FRIEDRICH–WINTGEN CONDITION FOR A BOUND STATE IN THE CONTINUUM

STATEMENT

Two lossless resonator modes with real frequencies ω₁, ω₂ and real direct coupling κ radiate into one common channel. Fields vary as exp(−iωt), and the amplitudes obey i da/dt = Ha with

H = [[ω₁ − iγ₁, κ − i√(γ₁γ₂)], [κ − i√(γ₁γ₂), ω₂ − iγ₂]].   (1)

The γⱼ ≥ 0 are amplitude decay rates, not both zero. Energy decays at twice these rates, so an eigenvalue λ has Q = Re λ/(2|Im λ|). Write g = γ₁ + γ₂ and define the mismatch

m = [√(γ₁γ₂)(ω₁ − ω₂) − κ(γ₁ − γ₂)]/g.   (2)

(a) H has a real eigenvalue if and only if m = 0, that is,

κ(γ₁ − γ₂) = √(γ₁γ₂)(ω₁ − ω₂).   (3)

(b) Under (3) the other eigenvalue has amplitude decay rate γ₁ + γ₂. If both γⱼ are positive, the two eigenvalues are

ω_b = ω₁ − κ√(γ₁/γ₂) and ω₁ + κ√(γ₂/γ₁) − i(γ₁ + γ₂).   (4)

(c) Let the entries of H depend continuously on a real offset p, with m = μp + O(p²) and μ ≠ 0, and let the real eigenvalue ω_b at p = 0 be positive. Then the Q of the eigenvalue that tends to ω_b diverges as 1/p²:

p²Q → ω_b(Δ² + g²)/(2gμ²) as p → 0,   (5)

where g and Δ are taken at p = 0, and Δ is ω_b minus the real part of the other eigenvalue.

The offset p can be a frequency detuning, a wavevector offset or a structural asymmetry, provided that m has a nonzero slope in it and that one channel remains.

PROOF

Step 1. Origin of the off-diagonal loss.
Normalise the amplitudes so that |a₁|² + |a₂|² is the stored energy, and split H = Ω − iΓ with Ω and Γ real and symmetric. Without an incoming wave, the equation of motion gives

d(a†a)/dt = −2a†Γa.

Let |s|² be the outgoing power. Mode j alone must lose energy at the rate 2γⱼ, so with real radiation amplitudes

s = √2(√γ₁ a₁ + √γ₂ a₂).

If the two radiation amplitudes have opposite signs, replacing a₂ by −a₂ brings s to this form and reverses the sign of κ; κ in (1) is the value after this choice. Energy conservation requires 2a†Γa = |s|² for every a. Comparing coefficients gives Γ₁₁ = γ₁, Γ₂₂ = γ₂ and Γ₁₂ = √(γ₁γ₂), as in (1).

Step 2. Dark and bright combinations.
Take the orthonormal vectors

d = (√γ₂, −√γ₁)/√g and r = (√γ₁, √γ₂)/√g.

The vector d gives s = 0, hence Γd = 0. Direct multiplication gives Γr = gr. The matrix elements of Ω are

ω_d = dᵀΩd = [γ₂ω₁ + γ₁ω₂ − 2κ√(γ₁γ₂)]/g,
ω_r = rᵀΩr = [γ₁ω₁ + γ₂ω₂ + 2κ√(γ₁γ₂)]/g,
dᵀΩr = [√γ₂(ω₁√γ₁ + κ√γ₂) − √γ₁(κ√γ₁ + ω₂√γ₂)]/g = m.

In the basis (d, r), H therefore becomes [[ω_d, m], [m, ω_r − ig]]. The change of basis is orthogonal and preserves the eigenvalues, which satisfy

(λ − ω_d)(λ − ω_r + ig) = m².   (6)

Step 3. Proof of (a).
Suppose that λ is real. The right side of (6) is real, so the imaginary part of the left side, g(λ − ω_d), must vanish. Since g > 0, λ = ω_d, and (6) then gives m = 0. Conversely, if m = 0, (6) has the real root ω_d. Setting the numerator of (2) to zero gives (3).

Step 4. Proof of (b).
For m = 0 the roots of (6) are ω_d and ω_r − ig, so the second decay rate is g = γ₁ + γ₂. In this case d and r are eigenvectors of Ω. The first row of Ωd = ω_d d reads

ω₁√γ₂ − κ√γ₁ = ω_d√γ₂,

and the first row of Ωr = ω_r r reads

ω₁√γ₁ + κ√γ₂ = ω_r√γ₁.

Division by √γ₂ and √γ₁ gives (4). The state d does not decay because its two radiated waves cancel in s.

Step 5. Proof of (c).
Put λ = ω_d + ε and D = ω_d − ω_r + ig. Equation (6) becomes ε(ε + D) = m². On the root with ε → 0,

ε/m² = 1/(D + ε) → 1/(Δ + ig) as p → 0.

The denominator is nonzero because g > 0. Taking the imaginary part,

−Im λ/m² → g/(Δ² + g²).   (7)

Since m²/p² → μ² and Re λ → ω_b, inserting (7) into Q = Re λ/(2|Im λ|) gives (5). ∎

For a detuning δ of ω₁ from the value set by (3), with the other entries fixed, (2) gives m = √(γ₁γ₂) δ/g. Hence μ = √(γ₁γ₂)/g, which is nonzero when both modes radiate. For a wavevector offset, μ is the slope of m along the chosen direction. If that slope vanishes and m starts at order pⁿ, the same argument gives Q ∝ 1/p²ⁿ.

APPLICATION TO TILTED ELLIPSES

Consider a periodic silicon metasurface in vacuum, symmetric about its midplane. Each cell of length L along x holds two identical elliptical pillars at x = ±L/4. Their long axes make the angles +θ and −θ with the x axis. The asymmetry parameter is α = sin θ > 0, and the in-plane wavevector is zero.

At θ = 0, mode 1 has antiparallel x dipoles in the two pillars and mode 2 has parallel y dipoles. Both modes are even under reflection in the midplane, which ties the upward wave to the downward wave. Both are also even under x → −x, a symmetry that the tilt preserves, so both radiate y-polarised light. With only the zeroth diffraction order open, this leaves one channel.

A shift by L/2 along x exchanges the pillars and turns tilt θ into −θ. At θ = 0 mode 1 is odd under this shift and mode 2 is even, while the outgoing normal wave is unchanged. The radiation amplitude of mode 1 and the coupling κ are therefore odd in θ; ω₁, ω₂ and γ₂ are even. For smooth dependence on θ, the leading terms are

γ₁ = Aα², κ = Kα, with ω₁, ω₂ and γ₂ constant.   (8)

Inserting (8) into (2) gives m = μα + O(α³) with

μ = K + √(A/γ₂)(ω₁ − ω₂).

At α = 0 the bound state has frequency ω₁, with g = γ₂ and Δ = ω₁ − ω₂. For μ ≠ 0, (5) becomes

α²Q → ω₁[(ω₁ − ω₂)² + γ₂²]/(2γ₂μ²).   (9)

This is the bound state protected by symmetry. At nonzero α both modes radiate, and (3) gives a second route to a real eigenvalue:

ω₁ − ω₂ = K(Aα² − γ₂)/√(Aγ₂).   (10)

NUMERICAL ILLUSTRATION

The model takes (8) as its definition at the tilts used. Its assumed parameters, multiplied by ħ, are ω₁ = 0.76 eV, ω₂ = 0.80 eV, γ₂ = 10 meV, A = 20 meV and K = 15 meV. The longer lattice period is assumed to be 900 nm. It is shorter than the vacuum wavelength 1550 nm at ω₂, the higher of the two mode frequencies, so at normal emission only the zeroth order is open. Both photon energies lie below the compiled fundamental gap of silicon, 1.12 eV at 300 K (Wing 2021), and absorption is set to zero.

The eigenvalue of (1) that tends to ω₁ as α → 0 is

λ = ½{ω₁ + ω₂ − ig − √[(ω₁ − ω₂ − i(γ₁ − γ₂))² + 4(κ − i√(γ₁γ₂))²]},

with the square root of positive real part. It gives:

α = 0.05, θ = 2.87°: Q = 1.50 × 10⁴, α²Q = 37.4
α = 0.1, θ = 5.74°: Q = 3740, α²Q = 37.4

The limit (9) is α²Q → 37.4.

Now hold α = 0.1 and retune ω₁ while the other parameters stay fixed. Here ħγ₁ = 0.200 meV and ħκ = 1.50 meV. Condition (10) requires ħ(ω₁ − ω₂) = −10.4 meV, hence ħω₁ = 0.78961 eV. By (4) the bound state lies at 0.78939 eV, and the other mode has the amplitude decay rate ħ(γ₁ + γ₂) = 10.2 meV. If ħω₁ lies 0.2 meV above the tuned value, the eigenvalue formula gives Q = 1.09 × 10⁷, and the leading term (5) gives 1.11 × 10⁷.

The amplitude decay rate −ħ Im λ from the eigenvalue formula is plotted against ħω₁ for α = 0.05, 0.1 and 0.15, with ħω₂ = 0.80 eV, ħγ₂ = 10 meV, ħA = 20 meV and ħK = 15 meV held fixed. Each curve falls to zero at the detuning set by (10), which shifts only slightly with α; the vertical line marks the tuned value for α = 0.1. Well away from these zeros, a larger tilt gives a larger decay rate.

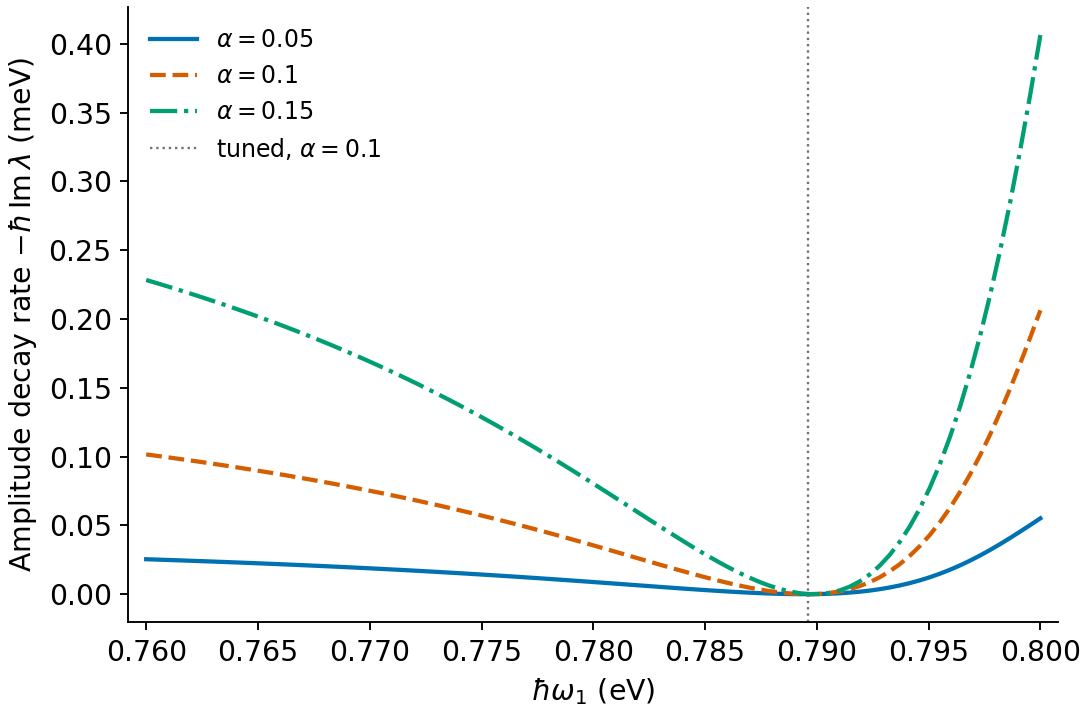

In this model the tilted metasurface thus regains a nonradiating mode at nonzero asymmetry, when the detuning satisfies the Friedrich–Wintgen condition.